\section*{Polar--nonpolar superlattice: the assumption $D=P$}

\textbf{Problem.} Layers of HfZrO$_4$ (thickness $t_F$) alternate with layers of Al$_2$O$_3$ (thickness $t_A$). The polar thickness fraction is $f=t_F/(t_F+t_A)$. Fields and polarizations point along the stacking direction and are uniform within each layer, and there is no free charge inside the stack. For small signals about the unpolarized state, each layer $i$ obeys
\begin{equation}
E_i=a_iP_i ,\qquad a_F=-|a_F|<0,\qquad a_A>0 ,
\end{equation}
where $P_i$ is the total polarization of the layer.

(a) Find the permittivity under the assumption $P_i=D$, and state where the assumption enters. [4 marks]

(b) Drop the assumption and derive the first correction to the permittivity and to its point of divergence. [8 marks]

(c) Evaluate the correction for the HfZrO$_4$/Al$_2$O$_3$ stack. [8 marks]

\subsection*{Solution (a)}

Without free charge, the displacement
\begin{equation}
D=\varepsilon_0E_i+P_i
\end{equation}
has the same value in every layer. The relative permittivity of the stack is defined by the mean field:
\begin{equation}
\frac{1}{\varepsilon_r}=\frac{\varepsilon_0\bar E}{D},\qquad \bar E=fE_F+(1-f)E_A .
\end{equation}
Define the dimensionless coefficients $x=\varepsilon_0a_A$ and $y=\varepsilon_0|a_F|$. The assumption enters at one step: $P_i$ is replaced by $D$ in the material law, so that $E_i=a_iD$. This gives
\begin{equation}
\frac{1}{\varepsilon_r^{(0)}}=(1-f)x-fy
=\varepsilon_0\left[(1-f)a_A-f|a_F|\right],
\end{equation}
which vanishes, so that the permittivity diverges, at
\begin{equation}
f_0=\frac{x}{x+y}=\frac{a_A}{a_A+|a_F|}.
\end{equation}
Continuity of $D$ does not require equal polarizations. Setting $P_i=D$ discards the term $\varepsilon_0E_i$. [4 marks]

\subsection*{Solution (b)}

\textbf{Permittivity.} Keep the discarded term and insert $P_i=D-\varepsilon_0E_i$ into the material law:
\begin{equation}
E_i=\frac{a_iD}{1+\varepsilon_0a_i}.
\end{equation}
For $y<1$ the mean field then gives
\begin{equation}
\frac{1}{\varepsilon_r}=(1-f)\frac{x}{1+x}-f\,\frac{y}{1-y}.
\end{equation}
Use $x/(1+x)=x-x^2+x^3/(1+x)$ and $y/(1-y)=y+y^2+y^3/(1-y)$ to obtain
\begin{equation}
\frac{1}{\varepsilon_r}=\frac{1}{\varepsilon_r^{(0)}}-q+r,\qquad q=(1-f)x^2+fy^2,
\end{equation}
\begin{equation}
r=(1-f)\frac{x^3}{1+x}-f\,\frac{y^3}{1-y}.
\end{equation}
The first correction is $-q$, and $r$ is the complete remainder. Both parts of $q$ lower the inverse permittivity. In Al$_2$O$_3$ the polarization $D/(1+x)$ is smaller than $D$, which weakens the positive field. In HfZrO$_4$ the polarization $D/(1-y)$ is larger than $D$, which strengthens the negative field. [3 marks]

\textbf{Point of divergence.} At $f_0$ the correction equals
\begin{equation}
q(f_0)=\frac{yx^2+xy^2}{x+y}=xy .
\end{equation}
The uncorrected inverse permittivity has slope $-(x+y)$ in $f$. To first order its zero therefore moves by $-xy/(x+y)=-f_0y$. To find the higher orders, put the full expression over a common denominator:
\begin{equation}
\frac{1}{\varepsilon_r}=\frac{(x+y)(f_c-f)}{(1+x)(1-y)},\qquad f_c=f_0(1-y).
\end{equation}
The first-order shift is thus the whole shift. In terms of thickness, the divergence lies at
\begin{equation}
\left.\frac{t_F}{t_A}\right|_c=\frac{f_c}{1-f_c}=\frac{x}{y}\,\frac{1-y}{1+x},
\end{equation}
whereas the assumption $P_i=D$ gives $x/y$. [3 marks]

\textbf{Stability.} With $f_F=f$ and $f_A=1-f$, the energy per volume at applied mean field $\bar E$ is
\begin{equation}
G=\sum_{i=F,A} f_i\left[\frac{a_iP_i^2}{2}+\frac{(D-P_i)^2}{2\varepsilon_0}\right]-\bar ED .
\end{equation}
For $y<1$ it has a minimum in each $P_i$ at fixed $D$. Inserting the minimizing polarizations leaves
\begin{equation}
G=\frac{D^2}{2\varepsilon_0\varepsilon_r}-\bar ED .
\end{equation}
The unpolarized state is therefore stable against uniform polarization of the layers for $f<f_c$ and unstable for $f>f_c$. In the interval $f_c<f<f_0$ the formula of part (a) gives a positive permittivity for an unstable state. [2 marks]

\subsection*{Solution (c)}

\textbf{Inputs.} The Al$_2$O$_3$ layers are modelled as corundum with the $c$ axis along the stacking direction and with the bulk dielectric constant. The compiled static value parallel to $c$ is 11.614 (Stokey, 2021). Since $P=\varepsilon_0(\varepsilon_A-1)E$,
\begin{equation}
x=\frac{1}{\varepsilon_A-1}=0.0942.
\end{equation}
For HfZrO$_4$ the model uses an assumed susceptibility $\chi_F=-100$ about the unpolarized state, so $y=1/|\chi_F|=0.01$. The Al$_2$O$_3$ thickness is 1 nm. The results below belong to this model. [2 marks]

\textbf{Shift of the divergence.} The critical fraction falls from $f_0=0.904$ to $f_c=0.895$. At the given Al$_2$O$_3$ thickness, the critical HfZrO$_4$ thickness falls from 9.42 nm to 8.52 nm, a reduction of 9.5 per cent. [2 marks]

\textbf{Permittivity below the divergence.} The columns give $\varepsilon_r$ from part (a), from the inverse permittivity with the first correction $-q$, and from the full expression.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_F$ (nm) & $P_i=D$ & with $-q$ & full \\
\hline
4 & 92 & 111 & 109 \\
6 & 205 & 283 & 275 \\
8 & 633 & 1983 & 1700 \\
\hline
\end{tabular}
\end{center}

At $t_F=6$ nm the first correction lowers the inverse permittivity by 28 per cent. The Al$_2$O$_3$ term $(1-f)x^2$ supplies 94 per cent of $q$, although this layer occupies the smaller part of the thickness. The full permittivity exceeds the value from part (a) by 34 per cent. [2 marks]

The ratio of the two permittivities,
\begin{equation}
\frac{\varepsilon_r}{\varepsilon_r^{(0)}}=(1+x)(1-y)\,\frac{f_0-f}{f_c-f},
\end{equation}
grows without bound as $f$ approaches $f_c$ from below. Small values of $x$ and $y$ therefore do not ensure a small relative correction to the permittivity.

\textbf{Between the two thresholds.} For $t_F=9$ nm the fraction is $f=0.900$, which lies between $f_c$ and $f_0$. The assumption $P_i=D$ predicts a stable unpolarized stack with $\varepsilon_r^{(0)}=2372$. With $\varepsilon_0E_i$ retained, the inverse permittivity is negative and the unpolarized state is unstable. At this thickness the correction changes the predicted state of the stack as well as the size of its permittivity. [2 marks]

The full inverse permittivity crosses zero at a smaller HfZrO$_4$ thickness than the result for $P_i=D$, and between the two crossings the two expressions have opposite signs. Both are plotted as $10^3/\varepsilon_r$ against $t_F$, with the Al$_2$O$_3$ thickness fixed at 1 nm, $\varepsilon_A=11.614$ and $\chi_F=-100$.

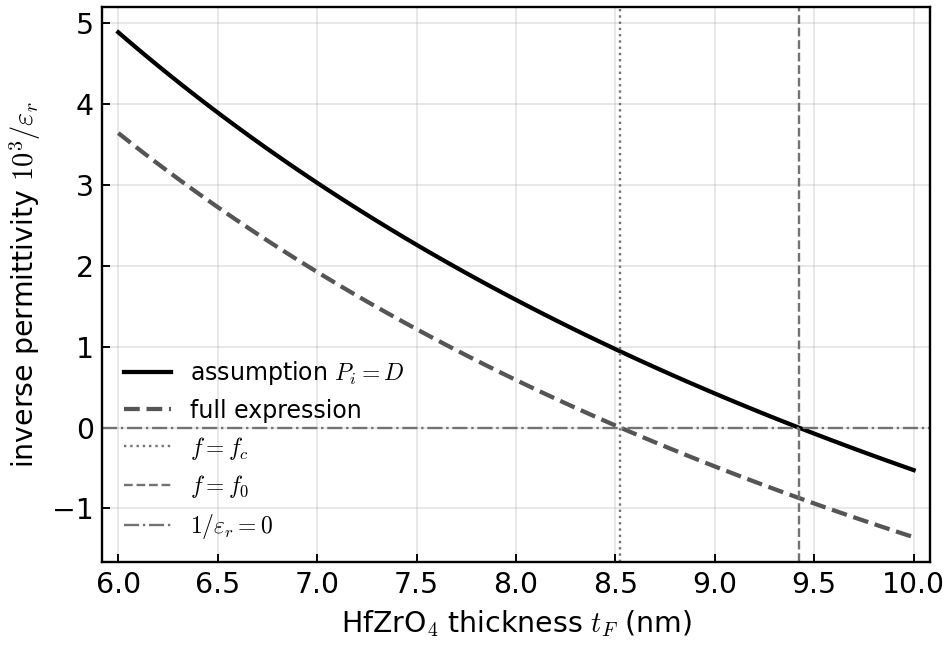

